\paragraph{1. On ``Dirac electrons in a magnetic field''.}
Monolayer graphene is represented here by a model of $g=4$ independent Dirac cones, one for each combination of two valleys and two spin directions. The electron has charge $-e$ with $e>0$. The sheet lies in the $xy$ plane, and the field is $\mathbf B=B\hat{\mathbf z}=\nabla\times\mathbf A$, with $B>0$ unless stated otherwise. With the kinetic momentum $\boldsymbol\pi=\mathbf p+e\mathbf A$, one cone has the Hamiltonian
\begin{equation}
H_\tau=v\,(\pi_x s_x+\tau\,\pi_y s_y),\qquad \tau=\pm1 .
\label{eq:H}
\end{equation}
Here $v>0$ is the Dirac velocity, $\tau$ labels the valley, and $s_x,s_y,s_z$ are Pauli matrices acting on the two sublattice amplitudes. At $B=0$ the energies are $\pm\hbar v|\mathbf k|$.

The premises are these. The electrons do not interact, the temperature is zero, and there is no Zeeman term. The area $S$ is taken large at fixed density, so that we calculate bulk quantities. The chemical potential $\mu$ is measured from the apex of the cones and lies in a gap whenever a conductivity is calculated. The neutral sheet is the one whose lower branch is full and whose upper branch is empty at $B=0$. The electron density $n$ is counted from that state, so $n<0$ means holes.

The conductivity tensor is defined by $j_i=\sum_k\sigma_{ik}\mathcal E_k$, where $\boldsymbol{\mathcal E}$ is the electric field, and we call $\sigma_H=\sigma_{yx}$ the Hall conductivity.

\paragraph{2. On the factor $\sqrt{2\hbar eB}$.}
This factor normalises a ladder operator. The two components of the kinetic momentum obey
\begin{equation}
[\pi_x,\pi_y]=-i\hbar e\,(\partial_xA_y-\partial_yA_x)=-i\hbar eB ,
\end{equation}
and therefore
\begin{equation}
a=\frac{\pi_x-i\pi_y}{\sqrt{2\hbar eB}},\qquad
[a,a^\dagger]=\frac{2i\,[\pi_x,\pi_y]}{2\hbar eB}=1 .
\end{equation}
The oscillator algebra supplies states $|M\rangle$, $M=0,1,2,\dots$, with $a|M\rangle=\sqrt M\,|M-1\rangle$ and $a^\dagger|M\rangle=\sqrt{M+1}\,|M+1\rangle$. The off-diagonal elements of Eq.~\eqref{eq:H} are $v(\pi_x\mp i\tau\pi_y)$, so
\begin{equation}
H_+=\varepsilon\begin{pmatrix}0&a\\ a^\dagger&0\end{pmatrix},\qquad
H_-=s_xH_+s_x,\qquad
\varepsilon=v\sqrt{2\hbar eB}.
\label{eq:ladder}
\end{equation}
The second relation follows from $s_xs_ys_x=-s_y$. The valleys are thus unitarily equivalent, and it suffices to solve one of them.

\paragraph{3. On ``one zero level per valley and spin''.}
For each $M\ge1$, $H_+$ maps the two spinors $(|M-1\rangle,0)^T$ and $(0,|M\rangle)^T$ into each other with the amplitude $\varepsilon\sqrt M$. Each such pair is a $2\times2$ block with eigenvalues $\pm\varepsilon\sqrt M$. The pairs use up every basis spinor except $(0,|0\rangle)^T$, which $H_+$ annihilates because $a|0\rangle=0$. With a signed integer index $m$, the complete set of levels is
\begin{equation}
E_m=\operatorname{sgn}(m)\,v\sqrt{2\hbar eB\,|m|},\qquad m=0,\pm1,\pm2,\dots,
\label{eq:levels}
\end{equation}
with the eigenstates
\begin{equation}
\psi_{m\ne0}=\frac1{\sqrt2}\begin{pmatrix}|\,|m|-1\rangle\\ \operatorname{sgn}(m)\,|\,|m|\,\rangle\end{pmatrix},\qquad
\psi_0=\begin{pmatrix}0\\ |0\rangle\end{pmatrix}.
\label{eq:states}
\end{equation}
Writing the energies as $\pm\varepsilon\sqrt M$ must therefore not be read as giving two levels at $M=0$: the unpaired spinor gives one. In the other valley $s_x$ exchanges the components, so its zero level occupies the other sublattice.

\paragraph{4. On the degeneracy, including that of the zero level.}
Choose $\mathbf A=(0,Bx,0)$ in a rectangle $L_x\times L_y$ that is periodic along $y$. For a wave function proportional to $e^{ik_yy}$ we have $\pi_y=eB(x-X)$, where $X=-k_y\ell^2$ and $\ell=\sqrt{\hbar/eB}$. In terms of $\xi=(x-X)/\ell$,
\begin{equation}
a=-\frac{i}{\sqrt2}\,(\xi+\partial_\xi),\qquad
a^\dagger=\frac{i}{\sqrt2}\,(\xi-\partial_\xi).
\end{equation}
The equation $a\phi=0$ has the normalisable solution $e^{-\xi^2/2}$, whereas the solution $e^{\xi^2/2}$ of $a^\dagger\phi=0$ is not normalisable. There is thus one ladder $|M\rangle$ for each $k_y$, centred on $X$. The allowed $k_y$ are spaced by $2\pi/L_y$ and the centres by $2\pi\ell^2/L_y$, so $L_xL_y/2\pi\ell^2$ centres fit into the rectangle. Each level of each cone holds, per unit area,
\begin{equation}
n_B=\frac1{2\pi\ell^2}=\frac{eB}{h}
\label{eq:nB}
\end{equation}
states. The zero level has this full degeneracy, although its spinor has a single component. The half in the result has to come from its occupation.

\paragraph{5. On ``half filled at neutrality''.}
The lower branch of Eq.~\eqref{eq:H} holds infinitely many states with or without a field, so $n$ is a difference of two infinite densities and needs a definition. We give a state of energy $E$ the weight $w(E^2/\Lambda^2)$, use the same weight at every field, subtract, and then let $\Lambda\to\infty$. The function $w(u)$ is smooth, $w(0)=1$, and $w$ and $w''$ are integrable on $u\ge0$. Put $x_\Lambda=\varepsilon^2/\Lambda^2$. The weighted density of the lower branch at zero field is
\begin{equation}
n_0=\int\frac{d^2k}{(2\pi)^2}\,w\!\left(\frac{\hbar^2v^2k^2}{\Lambda^2}\right)
=\frac{\Lambda^2}{4\pi\hbar^2v^2}\int_0^\infty w\,du
=\frac{n_B}{x_\Lambda}\int_0^\infty w\,du .
\label{eq:sea}
\end{equation}
The middle form shows that $n_0$ does not depend on $B$. In the field, the levels with $m<0$ hold the weighted density
\begin{equation}
n_-=n_B\sum_{M=1}^\infty w(Mx_\Lambda)
=n_B\left[\frac1{x_\Lambda}\int_0^\infty w\,du-\frac{w(0)}2+O(x_\Lambda)\right],
\end{equation}
by the Euler--Maclaurin formula. Subtraction gives
\begin{equation}
\lim_{\Lambda\to\infty}(n_--n_0)=-\frac{n_B}{2},
\label{eq:half}
\end{equation}
whatever the shape of $w$. For $w=e^{-u}$ the sum is geometric, and the half can be read from its expansion:
\begin{equation}
\sum_{M=1}^\infty e^{-Mx_\Lambda}=\frac1{e^{x_\Lambda}-1}
=\frac1{x_\Lambda}-\frac12+\frac{x_\Lambda}{12}+\dots
\end{equation}

The negative levels thus hold $n_B/2$ fewer states than the lower branch from which they formed. A neutral sheet must place these electrons in the zero level, which they fill by half.

Let $N$, a signed integer, be the index of the highest filled level, so that $E_N<\mu<E_{N+1}$. For $N\ge0$ the $N+1$ levels from $0$ to $N$ add $(N+1)n_B$ to Eq.~\eqref{eq:half}. For $N<0$ the $-N-1$ empty negative levels remove $(-N-1)n_B$. These finitely many levels have weight one in the limit, and both cases give
\begin{equation}
n_{\mathrm{cone}}=\left(N+\tfrac12\right)\frac{eB}{h},\qquad
N=\left\lfloor \operatorname{sgn}(\mu)\,\frac{\mu^2}{\varepsilon^2}\right\rfloor ,
\label{eq:count}
\end{equation}
where $\lfloor\cdot\rfloor$ denotes the greatest integer not exceeding its argument.

\paragraph{6. On whether the half depends on using a weight.}
A lattice gives the same count with finite numbers. Take a periodic sheet with $\mathcal N$ orbitals, spin included, on two equivalent sublattices, and let neutrality mean $\mathcal N/2$ electrons. Assume that every hopping term joins opposite sublattices and that the on-site energies vanish. The field multiplies the hopping amplitudes by phases and leaves $\mathcal N$ unchanged. The operator $\Gamma$, equal to $+1$ on one sublattice and $-1$ on the other, then obeys
\begin{equation}
\Gamma H\Gamma=-H
\end{equation}
at every field, so each state of energy $E$ has a partner of energy $-E$.

For $\mu>0$ in a gap, let $\mathcal N_>$ be the number of states above $\mu$ and $\mathcal N_{\mathrm{in}}$ the number between $-\mu$ and $\mu$. By the pairing, $\mathcal N_>$ states also lie below $-\mu$, so $\mathcal N=2\mathcal N_>+\mathcal N_{\mathrm{in}}$. The excess over neutrality is
\begin{equation}
nS=(\mathcal N-\mathcal N_>)-\frac{\mathcal N}{2}=\frac{\mathcal N_{\mathrm{in}}}{2}.
\end{equation}
The states outside the window have dropped out. If the levels inside it are those of $g$ cones, with indices from $-N$ to $N$, then $\mathcal N_{\mathrm{in}}=g(2N+1)n_BS$ and $n=g(N+\frac12)n_B$. For $\mu<0$ the pairing reverses the sign of $n$. This is Eq.~\eqref{eq:count} for each cone, obtained from the number of levels in the window without using their spacing.

\paragraph{7. On the St\v{r}eda formula and its sign.}
With $\mu$ in a gap at zero temperature, a weak static electric field cannot excite the electrons and does no work on them. Hence $\mathbf j\cdot\boldsymbol{\mathcal E}=0$ for every direction of $\boldsymbol{\mathcal E}$, which makes the tensor antisymmetric:
\begin{equation}
j_x=-\sigma_H\mathcal E_y,\qquad j_y=\sigma_H\mathcal E_x .
\label{eq:j}
\end{equation}
We assume that this response is local for fields that vary slowly in space and time. A magnetisation current may be added to it, but it is a curl and carries no charge into any region.

Now raise $B$ slowly over a large region whose surroundings act as a reservoir. Faraday's law, $\partial_x\mathcal E_y-\partial_y\mathcal E_x=-\partial_tB$, and Eq.~\eqref{eq:j} give
\begin{equation}
\nabla\cdot\mathbf j=-\sigma_H(\partial_x\mathcal E_y-\partial_y\mathcal E_x)=\sigma_H\,\partial_tB .
\end{equation}
The charge density is $-en$, so the continuity equation reads $e\,\partial_tn=\nabla\cdot\mathbf j$. By the adiabatic theorem the filled levels stay filled while the gap stays open, and this is the equilibrium state at a fixed $\mu$ in that gap. Therefore
\begin{equation}
\sigma_H=e\left(\frac{\partial n}{\partial B}\right)_{\!\mu}.
\label{eq:streda}
\end{equation}

The derivative is that of the total electron density. Counting from neutrality is permitted because the subtracted density does not depend on $B$. Counting from the gap just below the zero level would subtract $n_0-n_B/2$ for each cone, which does depend on $B$, and would make Eq.~\eqref{eq:streda} wrong by $e^2/2h$ per cone.

\paragraph{8. On the sequence itself.}
A small change of $B$ at fixed $\mu$ moves the levels but leaves $\mu$ in the same gap. The index $N$ in Eq.~\eqref{eq:count} is then constant, and the derivative acts on the degeneracy $eB/h$ alone. Each cone contributes
\begin{equation}
\sigma_H^{\mathrm{cone}}=\left(N+\tfrac12\right)\frac{e^2}{h}.
\label{eq:cone}
\end{equation}
The four cones share the same $N$, and their currents add. With the filling factor $\nu=n/n_B$,
\begin{equation}
\sigma_H=\nu\,\frac{e^2}{h},\qquad \nu=4\left(N+\tfrac12\right)=\pm2,\ \pm6,\ \pm10,\dots
\label{eq:nu}
\end{equation}
Reversing $\mu$ replaces $N$ by $-N-1$ and reverses $\nu$. Relabelling the hole gaps accordingly, we obtain the half-integer sequence
\begin{equation}
\sigma_{yx}=-\sigma_{xy}=\pm4\left(N+\tfrac12\right)\frac{e^2}{h},\qquad N=0,1,2,\dots,
\label{eq:result}
\end{equation}
with the upper sign for electrons and the lower sign for holes. Outside this equation $N$ remains the signed index. Every level, the zero level included, raises $\sigma_H$ by $4e^2/h$ when it is filled. The step at zero energy runs from $\nu=-2$ to $\nu=2$, and neutrality lies in its middle, where there is no gap. The velocity $v$ fixes the positions of the steps and has cancelled from their heights.

Inverting the tensor of Eq.~\eqref{eq:j} gives $\rho_{xx}=0$ and $\rho_{xy}=h/\nu e^2$ for $\nu\ne0$. For $B<0$ the operators $a$ and $a^\dagger$ exchange roles, the levels and their degeneracy depend on $|B|$, and Eq.~\eqref{eq:streda} supplies a factor $\operatorname{sgn}B$.

\paragraph{9. On obtaining the half without counting charge.}
The Kubo formula for independent electrons in a gap tests Eq.~\eqref{eq:cone} through the current. In our convention it reads
\begin{equation}
\sigma_H=-\frac{2e^2\hbar}{S}\sum_{\alpha\ \mathrm{filled}}\ \sum_{\beta\ \mathrm{empty}}
\frac{\operatorname{Im}\left[\langle\alpha|v_x|\beta\rangle\langle\beta|v_y|\alpha\rangle\right]}{(E_\alpha-E_\beta)^2}.
\end{equation}
For $\tau=+1$ the velocities are $v_x=vs_x$ and $v_y=vs_y$. They conserve $k_y$ and exchange the spinor components, so by Eq.~\eqref{eq:states} they connect levels whose $|m|$ differ by one. The imaginary part is $-v^2c$ if the empty level has the larger $|m|$ and $+v^2c$ if it has the smaller. Here $c=\frac14$, except that $c=\frac12$ when the zero level takes part. The sum over $k_y$ gives $n_BS$, and the prefactor becomes $2e^2\hbar n_Bv^2/\varepsilon^2=e^2/h$.

Take $N\ge0$ and sum together the transitions that join the same two values of $|m|$, as a cutoff symmetric in energy prescribes. For $M>N$ the transitions $-M\to M+1$ and $-(M+1)\to M$ have equal denominators and opposite signs, and they cancel. For $N\ge1$ the transitions $N\to N+1$ and $-N\to N+1$ remain:
\begin{equation}
\frac{\sigma_H^{\mathrm{cone}}}{e^2/h}
=\frac{1/4}{(\sqrt{N+1}-\sqrt N)^2}+\frac{1/4}{(\sqrt{N+1}+\sqrt N)^2}
=N+\frac12 .
\end{equation}
The last step uses $(\sqrt{N+1}-\sqrt N)(\sqrt{N+1}+\sqrt N)=1$. For $N=0$ the single remaining transition $0\to1$ gives $\frac12$. For holes the remaining transitions lower $|m|$, which reverses the sign. The other valley gives the same value, since $s_x$ transforms its Hamiltonian and its velocities together.

\paragraph{10. On the word ``plateau''.}
The plateaus derived here are intervals of $\mu$ at fixed $B$, or of $B$ at fixed $\mu$. For $\mu>0$ the condition $E_N<\mu<E_{N+1}$ becomes
\begin{equation}
\frac{B_\mu}{N+1}<B<\frac{B_\mu}{N},\qquad B_\mu=\frac{\mu^2}{2\hbar ev^2},
\label{eq:window}
\end{equation}
with no upper limit for $N=0$. At fixed $n$, the clean model has full levels at the isolated fields $B=hn/e\nu$.

The count also survives a bounded static potential. Add to the lattice of comment 6 on-site energies of magnitude at most $V_0$. By Weyl's inequality no ordered eigenvalue moves by more than $V_0$. If $\mu$ is farther than $V_0$ from every clean level, no state crosses it. The density and its derivative in Eq.~\eqref{eq:streda} are then unchanged, even though the potential destroys the pairing of $E$ with $-E$.

\paragraph{11. On two surfaces in place of four cones.}
For the top and bottom surfaces of a BiSbTeSe$_2$ slab we adopt the following model. Each surface carries one Dirac cone, with no tunnelling between them and no Zeeman term. The interior is insulating and contributes neither current nor field-dependent charge. The side faces are left out, and the charge of each surface is counted as in comment 5. With the Pauli matrices now acting on spin, the surface Hamiltonians are
\begin{equation}
H_\eta^{\mathrm s}=\eta v\,(\pi_ys_x-\pi_xs_y)=U_\eta H_+U_\eta^\dagger,\qquad
U_\eta=e^{i\eta\pi s_z/4},
\end{equation}
where $\eta=+1$ for the top and $\eta=-1$ for the bottom. The second equality follows from $U_\eta s_xU_\eta^\dagger=-\eta s_y$ and $U_\eta s_yU_\eta^\dagger=\eta s_x$. A constant spin rotation changes neither levels nor degeneracies, so Eqs.~\eqref{eq:levels}, \eqref{eq:count} and \eqref{eq:cone} hold on both surfaces.

The opposite outward normals do not make the two contributions cancel. In its own right-handed axes $(x,-y,-z)$ the bottom surface sees the field $-B$, which reverses its Hall conductivity. Returning to the common axes reverses $y$ and restores the sign.

Let $\mu_t$ and $\mu_b$ be the chemical potential measured from the apex of the top and of the bottom cone, and let $N_t$ and $N_b$ be the signed indices that Eq.~\eqref{eq:count} assigns to them. In a common in-plane electric field the sheet currents add:
\begin{equation}
\sigma_H=\nu\,\frac{e^2}{h},\qquad
\nu=\left(N_t+\tfrac12\right)+\left(N_b+\tfrac12\right)=N_t+N_b+1 .
\label{eq:slab}
\end{equation}
The added 1 is the sum of the two halves, so the slab as a whole has integer $\nu$. Equal indices give the odd integers. Even values require $N_t\ne N_b$, and $\nu=0$ occurs for $N_b=-N_t-1$, where the two Hall currents are opposite.

\paragraph{12. Numbers for the model slab.}
We give both cones an assumed velocity $v=$ 3 × 10⁵ m/s, so the results belong to the model and are not data on the compound. At $B=$ 10 T the magnetic length is 8.11 nm, and each level holds 2418 states per $\mu\mathrm m^2$. The first two positive levels lie at $E_1=$ 34.4 meV and $E_2=$ 48.7 meV.

Let gates hold $\mu_t=$ 40 meV and $\mu_b=$ 20 meV. Then $\mu_t^2/\varepsilon^2=$ 1.35 and $\mu_b^2/\varepsilon^2=$ 0.338, so $N_t=1$ and $N_b=0$. The top surface carries $\frac32n_B$, or 3627 electrons per $\mu\mathrm m^2$, and the bottom surface carries $\frac12n_B$, or 1209 per $\mu\mathrm m^2$. Equation~\eqref{eq:slab} gives $\nu=2$.

By Eq.~\eqref{eq:window} the top surface keeps its index between 6.75 T and 13.5 T, and the bottom surface keeps its index above 3.38 T. The first interval lies inside the second and is therefore the plateau of the slab. Within it, raising the field from 9 T to 11 T draws in 967 electrons per $\mu\mathrm m^2$. Multiplying this density change by $e$ and dividing by the field change, as Eq.~\eqref{eq:streda} prescribes, gives $\sigma_H=2e^2/h=$ 77.5 $\mu$S, which corresponds to $\rho_{xy}=h/2e^2=$ 12.9 k$\Omega$. The top surface carries three quarters of the Hall current and the bottom surface one quarter.

The plateau $\nu=2$ between 6.75 T and 13.5 T is one step of an integer staircase, the sum of two half-integer ones, as the figure shows by plotting $\sigma_H$ of the slab and of each surface against $B$ at fixed $\mu_t=$ 40 meV, $\mu_b=$ 20 meV and $v=$ 3 × 10⁵ m/s. A surface loses $e^2/h$ each time one of its levels rises through its chemical potential, and at 3.38 T both surfaces do so together because $\mu_t=2\mu_b$. Above 13.5 T all positive levels are empty, each surface keeps only its half, and $\nu=1$.

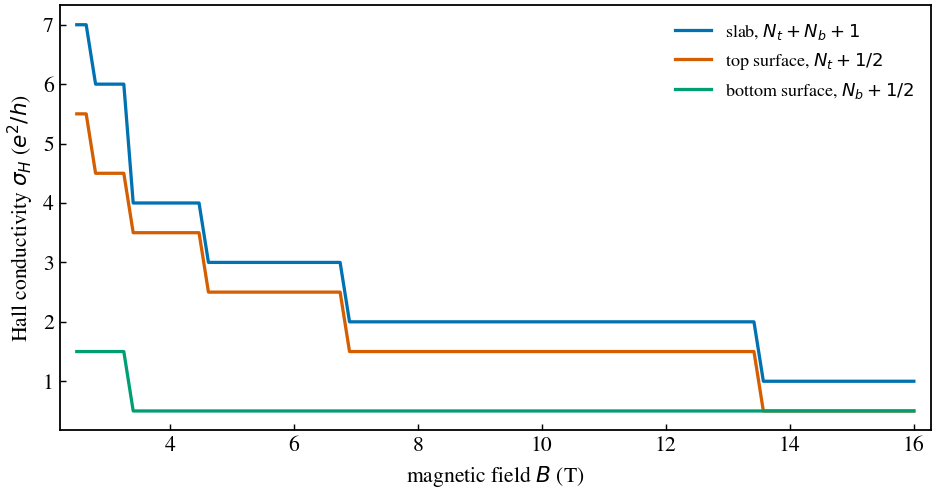

